\paragraph{Conventions.}
A flame ball is a steady, spherically symmetric flame in a large volume of lean premixed gas without gravity. The radial coordinate is $r$, a prime means $d/dr$, and the thin reaction sheet sits at $r=R$. Far away the temperature is $T_0$ and the fuel mass fraction is $Y_0$. The molar gas constant is $R_g$, the activation energy per mole is $E$, and $Q$ is the heat released per mass of fuel. The premises are:
\begin{itemize}
\item fuel is consumed by one irreversible step at the mass rate $\omega=\rho A Y e^{-E/(R_gT)}$ per volume, with oxygen in excess and $A$ constant;
\item the conductivity $\lambda$, the product $\rho D$ of density and fuel diffusivity, and the specific heat $c_p$, equal for all species, are constant, and thermal diffusion is left out;
\item the burned gas, $r<R$, loses the heat $q$ per volume and time, while the gas outside loses none (this last premise is relaxed in a later note);
\item the activation energy is large, and the loss is weak, in the sense
\begin{equation}
\varepsilon=\frac{R_gT_b^2}{E(T_b-T_0)}\ll 1,\qquad \frac{qR^2}{\lambda}=O\!\left(\frac{R_gT_b^2}{E}\right).
\end{equation}
\end{itemize}
Here $T_b$ is the sheet temperature without loss, derived below. Results hold to leading order in $\varepsilon$.

\paragraph{Why there is no convection term.}
Steady continuity reads $(r^2\rho v)'=0$, so $r^2\rho v$ is constant. It vanishes at the centre, hence $v=0$ everywhere. Because all species share one $c_p$ and their diffusive mass fluxes sum to zero, diffusion carries no net sensible heat. What remains is
\begin{equation}
\frac{\rho D}{r^2}\left(r^2Y'\right)'=\omega,\qquad
\frac{\lambda}{r^2}\left(r^2T'\right)'=-Q\omega+q\,H(R-r),
\end{equation}
where $H$ is the unit step.

\paragraph{The profiles on both sides of the sheet.}
Outside, the temperature falls by far more than $R_gT_b^2/E$, so the Arrhenius factor switches the reaction off. Inside, the fuel has been consumed; the note on the sheet confirms this. The fuel profile is therefore
\begin{equation}
Y=Y_0\left(1-\frac{R}{r}\right)\ (r>R),\qquad Y=0\ (r<R).
\end{equation}
Let $T_f$ be the sheet temperature. Outside, the solution that tends to $T_0$ is
\begin{equation}
T=T_0+(T_f-T_0)\frac{R}{r}.
\end{equation}
Inside, one integration with regularity at the centre gives $\lambda T'=qr/3$, and a second gives
\begin{equation}
T=T_f-\frac{q}{6\lambda}\left(R^2-r^2\right).
\end{equation}
The centre is thus cooler than the sheet, and heat flows from the sheet inward to supply the loss. The temperature differences inside are of order $R_gT_b^2/E$. A loss rate that varies smoothly with temperature, on the scale of $T_b$ itself, may therefore be evaluated at $T_b$, which is why a constant $q$ suffices.

\paragraph{The sheet temperature, and where Le enters.}
Multiply the fuel equation by $Q$, add the heat equation, and integrate across the sheet. The reaction terms cancel, and the finite $q$ contributes nothing in a vanishing thickness. The combination $\lambda T'+\rho DQY'$ is therefore continuous:
\begin{equation}
-\frac{\lambda(T_f-T_0)}{R}+\frac{\rho DQY_0}{R}=\frac{qR}{3}.
\end{equation}
The released heat is shared between conduction outward and conduction inward. Solving for $T_f$,
\begin{equation}
T_f=T_b-\frac{qR^2}{3\lambda},\qquad T_b=T_0+\frac{\rho DQY_0}{\lambda}.
\end{equation}
With the adiabatic flame temperature $T_{ad}=T_0+QY_0/c_p$ and the Lewis number $\mathrm{Le}=\lambda/(\rho D c_p)$, this is
\begin{equation}
T_b=T_0+\frac{T_{ad}-T_0}{\mathrm{Le}}.
\end{equation}
For $\mathrm{Le}<1$ the sheet without loss is hotter than $T_{ad}$, because fuel diffuses in faster than heat diffuses out. The radius has cancelled from $T_b$: both fluxes scale as $1/R$. The balance of heat and fuel alone thus leaves the radius of the loss-free ball open, and the reaction rate must fix it.

\paragraph{Inside the sheet: temperature as a function of fuel.}
The sheet has a thickness of order $\varepsilon R$. The sum of the two equations, integrated from the centre, gives $\lambda T'+\rho DQY'=qR/3$ throughout the sheet, up to a relative correction of order $\varepsilon$. The right-hand side is itself smaller than the outer conductive flux by a factor of order $\varepsilon$. Over the thickness of the sheet it changes the temperature by a quantity of order $\varepsilon^2(T_b-T_0)$, which is dropped. Hence
\begin{equation}
T=T_f-\frac{\rho DQ}{\lambda}\,Y .
\end{equation}
Expanding $1/T$ about $T_f$ turns the Arrhenius factor into
\begin{equation}
e^{-E/(R_gT)}=e^{-E/(R_gT_f)}\,e^{-bY},\qquad b=\frac{E\rho DQ}{\lambda R_gT_f^2}.
\end{equation}

\paragraph{Inside the sheet: the rate integral.}
The curvature term $2Y'/r$ is smaller than $Y''$ by a factor of order $\varepsilon$. With $\rho_b$ the density at the sheet,
\begin{equation}
\rho D\,Y''=\rho_bA\,Y\,e^{-E/(R_gT_f)}e^{-bY}.
\end{equation}
Multiply by $Y'$ and integrate from the burned side, where $Y=Y'=0$, to the fresh side, where $Y'$ matches the outer slope $Y_0/R$ and $bY\to\infty$:
\begin{equation}
\frac{\rho D}{2}\frac{Y_0^2}{R^2}=\rho_bA\,e^{-E/(R_gT_f)}\int_0^\infty Ye^{-bY}\,dY=\frac{\rho_bA}{b^2}\,e^{-E/(R_gT_f)} .
\end{equation}
To leading order $bY_0=E(T_b-T_0)/(R_gT_b^2)=1/\varepsilon$. The radius follows as
\begin{equation}
R=\frac{E(T_b-T_0)}{R_gT_b^2}\sqrt{\frac{\rho D}{2\rho_bA}}\;\exp\!\left(\frac{E}{2R_gT_f}\right).
\end{equation}
The factor 2 in the exponent comes from the square of the slope. The loss-free radius $R_Z$ is this expression at $T_f=T_b$.

The same relation confirms the empty interior. On the burned side $Y''=\kappa_Y^2Y$ with $\kappa_Y^2=\rho_bAe^{-E/(R_gT_f)}/(\rho D)=1/(2\varepsilon^2R^2)$, so the fuel decays over the length $\sqrt2\,\varepsilon R$.

\paragraph{The radius equation.}
Put $x=R/R_Z$. The change of $T_f$ alters the prefactor by a relative amount of order $\varepsilon$, but it alters the exponent by an amount of order one. Therefore
\begin{equation}
\ln x=\frac{E}{2R_g}\left(\frac1{T_f}-\frac1{T_b}\right)=\frac{E(T_b-T_f)}{2R_gT_b^2}
\end{equation}
to leading order. Inserting $T_b-T_f=qR_Z^2x^2/(3\lambda)$ gives
\begin{equation}
\ln x=Bx^2,\qquad B=\frac{E\,q\,R_Z^2}{6\lambda R_gT_b^2}.
\end{equation}
The 6 in $B$ is the product of the 3 from the inward flux and the 2 from the rate integral.

\paragraph{Counting the solutions.}
Write the equation as $B=f(x)$ with $f(x)=x^{-2}\ln x$. Then
\begin{equation}
f'(x)=\frac{1-2\ln x}{x^3},
\end{equation}
which is positive for $x<e^{1/2}$ and negative for $x>e^{1/2}$. Since $f(1)=0$ and $f\to0$ as $x\to\infty$, the function rises from zero to the maximum
\begin{equation}
f(e^{1/2})=\frac{1}{2e}
\end{equation}
and falls back towards zero. For $0<B<1/(2e)$ there are two flame balls, one on each side of $x=e^{1/2}$. At $B=1/(2e)$ they merge, and for $B>1/(2e)$ there is none. This is the radiative extinction limit. It concerns the existence of steady solutions; their stability requires the time-dependent equations.

Near the limit, $f''(e^{1/2})=-2/e^2$ gives
\begin{equation}
x\simeq e^{1/2}\pm e\sqrt{\frac1{2e}-B}.
\end{equation}
The two radii approach each other as a square root, so the ball vanishes at a finite radius.

\paragraph{The limit as a temperature drop.}
At the turning point $\ln x=1/2$, and the equation before the last substitution gives
\begin{equation}
T_b-T_f=\frac{R_gT_b^2}{E}.
\end{equation}
The critical drop contains neither $q$, $\lambda$ nor $R_Z$, and it agrees with the assumed order of the loss.

\paragraph{If the outer gas radiates too.}
Steam added to the fresh mixture is present outside the sheet as well. Let the outer gas lose $q_o(r)\ge0$ per volume, with $\int_R^\infty s\,q_o\,ds$ finite and of order $\lambda R_gT_b^2/E$. With $\theta=r(T-T_0)$ the outer heat equation is $\lambda\theta''=rq_o$. Since $T\to T_0$, $\theta'$ tends to zero, and one integration gives
\begin{equation}
-\lambda T'(R^+)=\frac{\lambda(T_f-T_0)}{R}+\frac1R\int_R^\infty s\,q_o\,ds .
\end{equation}
Repeating the sheet balance and the rate argument yields
\begin{equation}
\ln x=Bx^2+\frac{E}{2\lambda R_gT_b^2}\int_R^\infty s\,q_o\,ds\;\ge\;Bx^2 .
\end{equation}
Hence $B\le f(x)\le1/(2e)$ remains necessary. Outer radiation can lower the permitted burned-gas loss but cannot raise it.

\paragraph{Illustration: lean hydrogen with added steam.}
Consider a model mixture at $T_0=$ 400~K. Its assumed parameters are $T_{ad}=$ 640~K, $\mathrm{Le}=$ 0.3, $\lambda=$ 0.08~W\,m$^{-1}$\,K$^{-1}$, $E=$ 120~kJ\,mol$^{-1}$ and $R_Z=$ 4~mm. They are held fixed while steam replaces nitrogen. The sheet temperature without loss is $T_b=$ 1200~K, and $\varepsilon=$ 0.125.

The burned gas contains the steam mole fraction $X_b=X_s+X_p$, where $X_s$ is the added steam and $X_p=$ 0.09 is an assumed contribution from combustion. For an optically thin grey gas in surroundings at $T_0$, emission minus absorption is
\begin{equation}
q=4\sigma\kappa_1X_b\left(T_b^4-T_0^4\right),
\end{equation}
with $\sigma$ the Stefan--Boltzmann constant and $\kappa_1=$ 5~m$^{-1}$ the assumed absorption coefficient of pure steam at the mixture's pressure. Setting $B=1/(2e)$ gives the critical loss
\begin{equation}
q_c=\frac{3\lambda R_gT_b^2}{e\,E\,R_Z^2},
\end{equation}
which is 0.551~W\,cm$^{-3}$. It corresponds to $X_b=$ 0.237, and so to an added steam fraction $X_s=$ 0.147. At this limit the radius is 6.59~mm and the sheet temperature is 1100~K. The optical depth across the ball's diameter is 0.0156, consistent with the thin-gas premise.

For a smaller addition, $X_s=$ 0.10, one finds $B=$ 0.147 and two steady radii, 5.07~mm and 9.94~mm. Since $q$ grows with $X_s$, every addition above $X_s=$ 0.147 removes both solutions in this model. If the outer steam radiates under the conditions of the preceding note, that fraction is an upper bound for the existence of a flame ball.

An addition of $X_s=$ 0.10 allows two steady radii, whereas the limiting addition $X_s=$ 0.147 allows only one. The curve gives the steam fraction at which a ball of radius $R$ is steady when only the burned gas radiates, with $R_Z=$ 4~mm, $T_b=$ 1200~K, $X_p=$ 0.09 and the other model parameters held fixed. The lower horizontal line cuts it on both sides of $R=e^{1/2}R_Z$, while the upper one touches it at its smooth maximum, where the two radii merge.

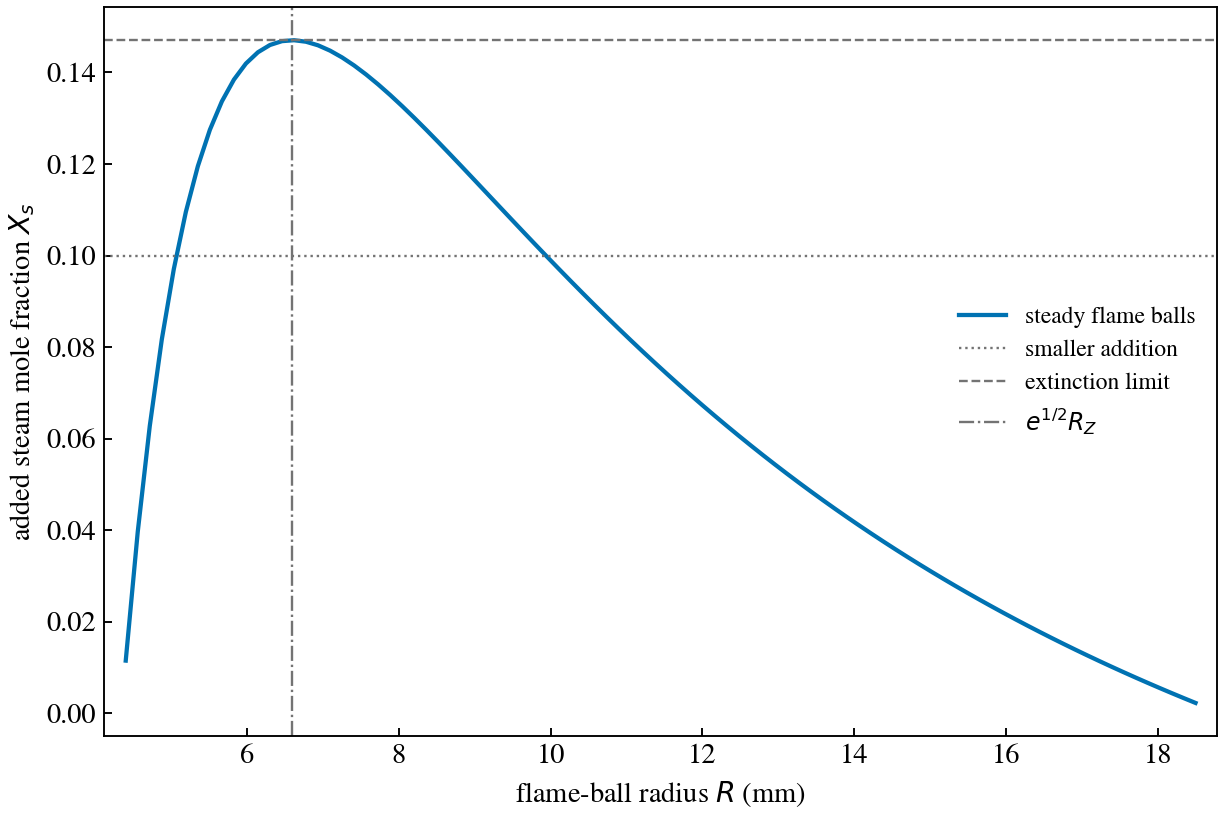

